# Boron enhancement of hydrogen-limited silicon growth: limits and scaling

Let boron modify a fraction $x$ of the sites on a silicon surface growing from silane, so that hydrogen desorbs from them with an unchanged prefactor over a barrier lower by $\Delta E$. When both kinds of site are near hydrogen saturation, the growth rate $R$ and the rate $R_0$ of the boron-free surface obey

$$\eta\equiv\frac{R}{R_0}\simeq F,\qquad F=1+x(g-1),\qquad g=e^{\Delta E/k_BT}.\tag{1}$$

With fast hydrogen exchange between sites of equal binding energy, the enhancement fades on heating, and $\eta$ tends to 1 when silane adsorption becomes limiting on both the doped and the boron-free surface.

### 1. At "sites": the premises

The surface carries $N_s$ sites per unit area, each vacant or holding one H atom. Ordinary sites are labelled A and boron-modified sites B. They are mixed at random, their occupancies are treated as independent (mean field), and all grains count as one surface. The fraction $0<x<1$ is a fixed property of that surface. The coverages are $\theta_A$ and $\theta_B$, with mean $\theta=(1-x)\theta_A+x\theta_B$. The vacancy fractions are $v_A=1-\theta_A$, $v_B=1-\theta_B$ and $v=1-\theta$. The model contains three processes.

**Adsorption.** A silane molecule takes two vacant sites, deposits one Si atom, leaves two H atoms and releases one H₂. The rate per site is $av^2$, where

$$a=\frac{s\,p}{N_s\sqrt{2\pi m k_BT}}$$

follows from the Hertz–Knudsen flux of an ideal gas. Here $p$ is the silane pressure at the surface and $m$ the molecular mass. The sticking probability $s$ on a vacant pair is independent of temperature and of the kind of site. A given vacancy is then filled at the rate $2av$.

**Desorption.** Hydrogen leaves as H₂ at a rate taken to be first order in the coverage. The rate per H atom is $k_0=\nu e^{-E_0/k_BT}$ on A and $gk_0$ on B, with $0<\Delta E<E_0$.

**Exchange.** A vacant B site receives hydrogen from A sites at the rate $\Gamma\theta_A$, and an occupied B site returns it at the rate $b\Gamma v_A$. For equal entropies of the two bound states, detailed balance gives $b=e^{\Delta B/k_BT}$, where $\Delta B$ is the amount by which H is bound more weakly on B. We take $0\le\Delta B\le\Delta E$. The remainder $\Delta E-\Delta B$ is a lowering of the transition state for desorption.

### 2. At "growth rate": two balances and five groups

Exchange conserves hydrogen, so the steady state of the whole surface requires $2av^2=k_0[(1-x)\theta_A+xg\theta_B]$. Division by $2a$ gives

$$v^2=D\,[\theta+x(g-1)\theta_B],\qquad D=\frac{k_0}{2a}.\tag{2}$$

The balance of a B site, divided by $k_0$, is

$$\frac{v\,v_B}{D}+\gamma\,(\theta_Av_B-b\,\theta_Bv_A)=g\,\theta_B,\qquad\gamma=\frac{\Gamma}{k_0}.\tag{3}$$

With $n$ silicon atoms per unit volume of film,

$$R=R_av^2,\qquad R_a=\frac{N_sa}{n},\qquad R_d=DR_a=\frac{N_sk_0}{2n}.$$

$R_a$ is the growth rate of a bare surface, and $R_d$ that of a saturated boron-free surface.

The model has one length, $N_s/n$, and three rates, $a$, $k_0$ and $\Gamma$. The length and one rate set the scale of $R$ and cancel from $\eta$, which is therefore a function of five pure numbers: $x$, $g$, $b$, $D$ and $\gamma$. Pressure, sticking probability, molecular mass and site density enter through the single group $D\propto1/p$. On the boron-free surface we write $v_0$ and $\theta_0$, so that $v_0^2=D\theta_0$.

### 3. The setting in numbers

Take boron-doped polysilicon at 620 °C, where $k_BT=$ 77.0 meV, with $x=$ 0.001 and $m=$ 32 amu. The following parameters are assumed, and every numerical result below belongs to the model they define.

| Parameter | Assumed value |
|---|---|
| $\Delta E$ | 0.5 eV |
| $E_0$ | 2.2 eV |
| $\nu$ | 10¹³ s⁻¹ |
| $p$ | 30 Pa |
| $s$ | 0.01 |
| $N_s$ | 7 × 10¹⁴ cm⁻² |
| $n$ | 5 × 10²² cm⁻³ |

They give $g=$ 663 and $F=$ 1.662. The rates are $k_0=$ 3.86 s⁻¹ and $a=$ 668 s⁻¹, so $D=$ 0.00289. The boron-free surface has $v_0=$ 0.0523 and grows at $R_0=$ 0.256 nm/s.

### 4. At the sign ≃: which limit is meant

The bracket in (2) is at most $F$, so $v\le\sqrt{DF}$. Since $v=(1-x)v_A+xv_B$, we also have $v_B\le v/x$. As $D\to0$ at fixed $x$ and $g$, both $v$ and $v_B$ vanish and the bracket tends to $F$. Hence $R\to FR_d$ and $R_0\to R_d$, which proves (1).

In this limit silane refills each site that desorption frees, and the two kinds of site contribute in proportion to their numbers and rate constants. The proof uses neither $\gamma$ nor $b$. These two groups decide how small $D$ has to be.

### 5. At "fast exchange": a closed form

Comments 5 to 10 take $b=1$ and $\gamma\to\infty$. For $b=1$ the exchange term in (3) is $\gamma(\theta_A-\theta_B)$. The other terms are bounded, so $\theta_A=\theta_B=\theta$ in the limit, and (2) becomes

$$v^2=\lambda(1-v),\qquad\lambda=DF,\qquad v(\lambda)=\tfrac12\left(\sqrt{\lambda^2+4\lambda}-\lambda\right).\tag{4}$$

The enhancement is

$$\eta=\frac{v(DF)^2}{v(D)^2}=F\,\frac{\theta(DF)}{\theta(D)}.\tag{5}$$

Five groups have reduced to two. Because $\lambda=v^2/(1-v)$ increases with $v$, the first form gives $1<\eta<1/v_0^2$ and the second gives $\eta<F$.

Since $R_a\propto p$ and $\lambda\propto F/p$, the rates obey the scaling law $R(p)=F\,R_0(p/F)$. In a plot of $\ln R$ against $\ln p$, boron shifts the curve by $\ln F$ along both axes without changing its shape. In the setting, $\theta=$ 0.933, $\eta=$ 1.636 and $R=$ 0.418 nm/s.

### 6. At "near saturation": the correction is a square root

Equation (4) can be written $\theta^{-1/2}-\theta^{1/2}=\sqrt\lambda$. Its solution is $\ln\theta=-2\,\mathrm{arsinh}(\sqrt\lambda/2)=-\sqrt\lambda+O(\lambda^{3/2})$. Insertion in (5) gives, for $DF\ll1$,

$$\eta=F\left[1-(\sqrt F-1)\sqrt D+\tfrac12(\sqrt F-1)^2D+O(D^{3/2})\right].\tag{6}$$

The square root comes from the two vacancies that adsorption needs, which make $v\simeq\sqrt\lambda$. The leading relative error of (1) thus falls as $p^{-1/2}$, and halving it takes four times the pressure. In the setting, $(\sqrt F-1)\sqrt D=$ 0.0155, against $1-\eta/F=$ 0.0154 from (5).

### 7. At "adsorption becomes limiting": a tail without a threshold

For $\lambda\gg1$, iterate $v=1-v^2/\lambda$ from $v=1$. This gives $v=1-1/\lambda+2/\lambda^2+\dots$ and $v^2=1-2/\lambda+5/\lambda^2+\dots$. For $D\gg1$, therefore,

$$\eta=1+\frac2D\left(1-\frac1F\right)+O(D^{-2}).\tag{7}$$

The excess $\eta-1$ decays in proportion to $1/D$ and stays positive at each finite $D$. At this order hydrogen blocks a fraction $2/D$ of the adsorption on the boron-free surface, and boron removes the part $1-1/F$ of that blocking. However large $F$ is made, the leading excess remains below $2/D$.

### 8. Between the two limits: where control changes hands

Define the sensitivity of the growth rate to desorption as $\chi=d\ln v^2/d\ln\lambda$. Logarithmic differentiation of (4) gives $(2+v/\theta)\,d\ln v=d\ln\lambda$, so

$$\chi=\frac{2\theta}{1+\theta},\qquad\frac{\partial\ln R}{\partial\ln p}=1-\chi.\tag{8}$$

The order in silane pressure runs from $\sqrt\lambda/2$ at small $\lambda$ to $1-2/\lambda$ at large $\lambda$. We place the crossover at $\chi=1/2$, where adsorption and desorption have equal control. There $\theta=1/3$ and $\lambda=4/3$.

The doped surface crosses over at $D=4/(3F)$ and the boron-free surface at $D=4/3$. For $F\gg1$ a third regime opens between them, in which the doped surface is limited by adsorption and the boron-free one by desorption. Using $v^2\simeq1-2/(DF)$ and $v_0^2\simeq D(1-\sqrt D)$ in (5),

$$\eta\simeq\frac1D\left(1+\sqrt D-\frac{2}{DF}\right),\qquad\frac1F\ll D\ll1.\tag{9}$$

The leading term is proportional to pressure and independent of $x$ and $\Delta E$.

In the setting, $\chi=$ 0.965, and the boron-free value is $\chi_0=$ 0.973. At the same temperature the crossovers lie at 0.108 Pa with boron and 0.0649 Pa without it, both below the assumed pressure.

### 9. At "fraction" and "barrier": a small fraction need not be a small effect

Write $\varepsilon=\Delta E/k_BT$. The two ends of $F$ are

$$F=1+x\varepsilon\left(1+\frac\varepsilon2+\dots\right)\quad(\varepsilon\ll1),\qquad F=xg\left(1+\frac{1-x}{xg}\right)\simeq xg\quad(xg\gg1).$$

The B sites carry the share $w=xg/F$ of the desorption, so for $g\gg1$ the size of the effect is set by the product $xg$. We place the crossover at $F=2$, which is reached at

$$x_*=\frac1{g-1}\qquad\text{or}\qquad\Delta E_*=k_BT\ln\left(1+\frac1x\right).\tag{10}$$

For $x\ll1$, each factor of ten lost in $x$ raises $\Delta E_*$ by $k_BT\ln10=$ 0.177 eV.

At finite $D$, (5) and (8) give $\partial\ln\eta/\partial\ln F=\chi$. For $x(g-1)\ll1$ this yields $\eta\simeq1+\chi_0x(g-1)$. For $DF\gg1$ the enhancement levels off as $\eta\simeq v_0^{-2}[1-2/(DF)]$.

In the setting, $w=$ 0.399, $x_*=$ 0.00151 and $\Delta E_*=$ 0.532 eV. The assumed $\Delta E$ lies just below this crossover, so neither end form of $F$ applies.

### 10. At "fades on heating": two causes and two temperatures

Hold $p$ and $x$ fixed and put $\beta=1/k_BT$. Then $d\ln F/d\beta=w\,\Delta E$. Because $D\propto\beta^{-1/2}e^{-\beta E_0}$, we have $d\ln D/d\beta=-(E_0+k_BT/2)$. The chain rule applied to (5) gives

$$\frac{d\ln\eta}{d\beta}=\chi\,w\,\Delta E+(\chi_0-\chi)\left(E_0+\tfrac12k_BT\right).\tag{11}$$

The first term is the shrinking of the Boltzmann factor $g$. The second is the loss of hydrogen coverage, and it is positive because $\theta<\theta_0$ implies $\chi<\chi_0$. Hence $\eta$ falls monotonically with temperature. In the setting the two terms are 0.193 eV and 0.0174 eV, so the first dominates, and $\eta$ falls by 0.31 % per kelvin.

With $R_a\propto\beta^{1/2}$, the same derivatives give the apparent activation energy

$$E_{\rm app}=-\frac{d\ln R}{d\beta}=\chi\,(E_0-w\,\Delta E)-\tfrac12(1-\chi)\,k_BT.\tag{12}$$

On cooling, $w\to1$, while $DF\to0$ because $\Delta E<E_0$. Thus $E_{\rm app}\to E_0-\Delta E$. For $\chi\to0$ it tends to $-k_BT/2$, the contribution of the molecular flux. In the setting it is 1.93 eV with boron and 2.14 eV without.

Each cause has its own crossover temperature. From (10), $F=2$ at

$$T_x=\frac{\Delta E}{k_B\ln(1+1/x)}.$$

For the adsorption crossover of the boron-free surface, put $u=\beta E_0$. Then $D=D_1u^{-1/2}e^{-u}$ with $D_1=\nu N_s\sqrt{2\pi mE_0}/(2sp)$. The condition $D=4/3$ becomes $2ue^{2u}=9D_1^2/8$, so

$$T_a=\frac{2E_0}{k_B\,W(9D_1^2/8)},$$

where $W$ is the principal branch of the Lambert function. $T_x$ is independent of pressure, and $T_a$ is independent of boron. The model gives 567 °C for $T_x$ and 858 °C for $T_a$, with the setting between them. Equations (4) and (5) give the following course.

| Temperature (°C) | $D$ | $\theta$ | $F$ | $\eta$ |
|---|---|---|---|---|
| 520 | 7.40 × 10⁻⁵ | 0.986 | 2.502 | 2.490 |
| 620 | 0.00289 | 0.933 | 1.662 | 1.636 |
| 720 | 0.0541 | 0.764 | 1.344 | 1.295 |
| 820 | 0.596 | 0.439 | 1.201 | 1.121 |
| 920 | 4.41 | 0.146 | 1.128 | 1.033 |

### 11. Back at "fast exchange": fast compared with what

Now let $\gamma$ and $b$ be arbitrary and work to first order in $x$. With $v=v_0+\delta v$, (2) gives $2v_0\,\delta v=D[-\delta v+x(g-1)\theta_B]$. Using $D=v_0^2/\theta_0$,

$$\eta-1=\frac{2\,\delta v}{v_0}=\frac{2x(g-1)\theta_B}{1+\theta_0}.$$

Here $\theta_B$ is needed at zeroth order. Setting $\theta_A=\theta_0$ and $v=v_A=v_0$ in (3) gives the linear equation $\theta_0(1/v_0+\gamma)(1-\theta_B)=(g+\gamma bv_0)\theta_B$. Its solution is $\theta_B=Q\theta_0$, and

$$\eta=1+x(g-1)\,\chi_0\,Q+O(x^2),\qquad Q=\frac1{1+(G-1)v_0},\qquad G=\frac{g+\gamma v_0b}{1+\gamma v_0}.\tag{13}$$

$G$ is a weighted mean that moves from $g$ without exchange to $b$ with fast exchange. The factor $\chi_0$ measures the saturation of the surface as a whole, and $Q$ the relative filling of the B sites.

For $b=1$, write $Q_0=1/[1+(g-1)v_0]$ for the value at $\gamma=0$. The two ends are

$$Q\simeq Q_0[1+\gamma v_0(1-Q_0)]\quad(\gamma v_0\ll1),\qquad Q\simeq1-\frac{g-1}{\gamma}\quad(\gamma\gg g+1/v_0).$$

If $(g-1)v_0>1$, $Q$ passes through $1/2$ at

$$\gamma_{1/2}=g-1-\frac1{v_0}.$$

For $gv_0\gg1$, exchange must therefore outrun $gk_0$, the desorption rate of a B site. For $(g-1)v_0\ll1$, the B sites are nearly as full as the A sites, with $Q\simeq1$ at any $\gamma$.

The setting has $(g-1)v_0=$ 34.6 and so needs exchange. Its crossover is $\gamma_{1/2}=$ 643, or $\Gamma=$ 2480 s⁻¹. Reaching $Q=1/2$ without exchange would take $v_0=1/(g-1)$, that is $D=1/[(g-1)(g-2)]$, and hence a pressure 1260 times the assumed one.

### 12. At "equal binding energy": a lower saddle or a shallower well

Let $\gamma\to\infty$ in (13), so that $Q=1/(\theta_0+bv_0)$. Its two ends are

$$Q\simeq1-v_0\frac{\Delta B}{k_BT}\quad(\Delta B\ll k_BT),\qquad Q\simeq\frac1{bv_0}\left(1-\frac{\theta_0}{bv_0}\right)\quad(bv_0\gg1).$$

The crossover $Q=1/2$ lies at $\Delta B_{1/2}=k_BT\ln(1+1/v_0)$, which is 0.231 eV in the setting.

Beyond it, $\theta_B=Q\theta_0<1/2$, so the weakly binding B sites are mostly vacant even with fast exchange. For $bv_0\gg1$ the excess becomes $\eta-1\simeq x\chi_0(g-1)/(bv_0)$. With $g\gg1$ this is proportional to $g/b=e^{(\Delta E-\Delta B)/k_BT}$. In this regime the gain is set by the lowering of the transition state, and the part of $\Delta E$ that comes from weaker binding cancels.

### 13. At "lower barrier": a ceiling for any barrier

The case $\gamma=0$ can be solved at any $x$. Equation (3) gives $g\theta_B/v_B=v/D$, and substitution in (2) gives $\theta_A/v_A=v/D$. These two relations make $\theta_Av_B-g\theta_Bv_A$ vanish. The same state therefore solves (2) and (3) for $b=g$ at any $\gamma$: a surface whose sites share one transition state grows as if there were no exchange.

With $z=v/D$ we have $v_A=1/(1+z)$ and $v_B=g/(g+z)$, so

$$Dz=\frac{1-x}{1+z}+\frac{xg}{g+z},\qquad\eta=\left(\frac{Dz}{v_0}\right)^2.\tag{14}$$

The right side of the first equation falls with $z$ and rises with $g$. Its positive root is thus unique and increases with $g$. For $g\to\infty$ the equation becomes $Dz^2+(D-x)z-1=0$, which gives the ceiling

$$\eta<\eta_{\max}=\left[\frac{x-D+\sqrt{(D-x)^2+4D}}{2v_0}\right]^2.\tag{15}$$

At the ceiling the B sites are permanently vacant, and a still lower barrier has no more hydrogen to remove.

For $x,D\to0$ at fixed $\xi=x/\sqrt D$, the ceiling tends to $(\xi/2+\sqrt{1+\xi^2/4})^2$. This is $1+\xi+\xi^2/2$ for small $\xi$ and $\xi^2+2$ for large $\xi$. The crossover at $\xi\simeq1$ lies where the B sites are as numerous as the vacancies of the boron-free surface. The setting has $\xi=$ 0.0186.

### 14. At the result: one setting, several enhancements

All rows below share $x$, $T$ and $D$, and all but the last share $\Delta E$. The third and fourth are numerical solutions of (2) and (3).

| Case | $\eta$ |
|---|---|
| Saturation formula (1) | 1.6618 |
| $b=1$, $\gamma\to\infty$, from (5) | 1.6362 |
| $b=1$, $\gamma=\gamma_{1/2}$ | 1.3209 |
| $\Delta B=\Delta B_{1/2}$, $\gamma\to\infty$ | 1.3006 |
| $\gamma=0$ or $b=g$, from (14) | 1.0182 |
| Ceiling (15) | 1.0188 |

The mean hydrogen coverage exceeds nine tenths in each of these steady states. Yet the same barrier reduction raises the growth rate by 64 % with fast exchange and equal binding, and by 1.8 % without exchange. Saturation of the surface as a whole is thus insufficient for (1). By (13), at first order in $x$ the formula requires both $v_0\ll1$ and $(G-1)v_0\ll1$, and the second condition states that the boron-modified sites themselves stay covered.

The group $D\propto1/p$ is varied in the figure, which shows $\eta$ at $x=$ 0.001, $g=$ 663 and $b=1$ for fast exchange, for $\gamma=$ 643 and for no exchange. All three curves tend to $F$ as $D\to0$ and to 1 at large $D$, but with fast exchange half of the excess $F-1$ survives until $D$ is of order 1, whereas without exchange half is already lost near $D=$ 3 × 10⁻⁶. At the intermediate $\gamma$ the enhancement falls in two steps, and the setting lies on the shoulder between them.

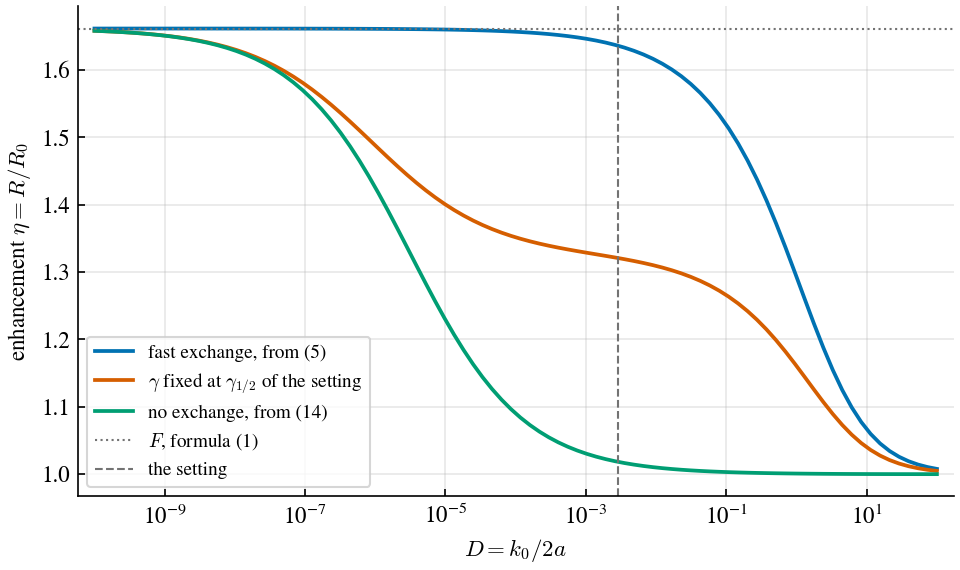

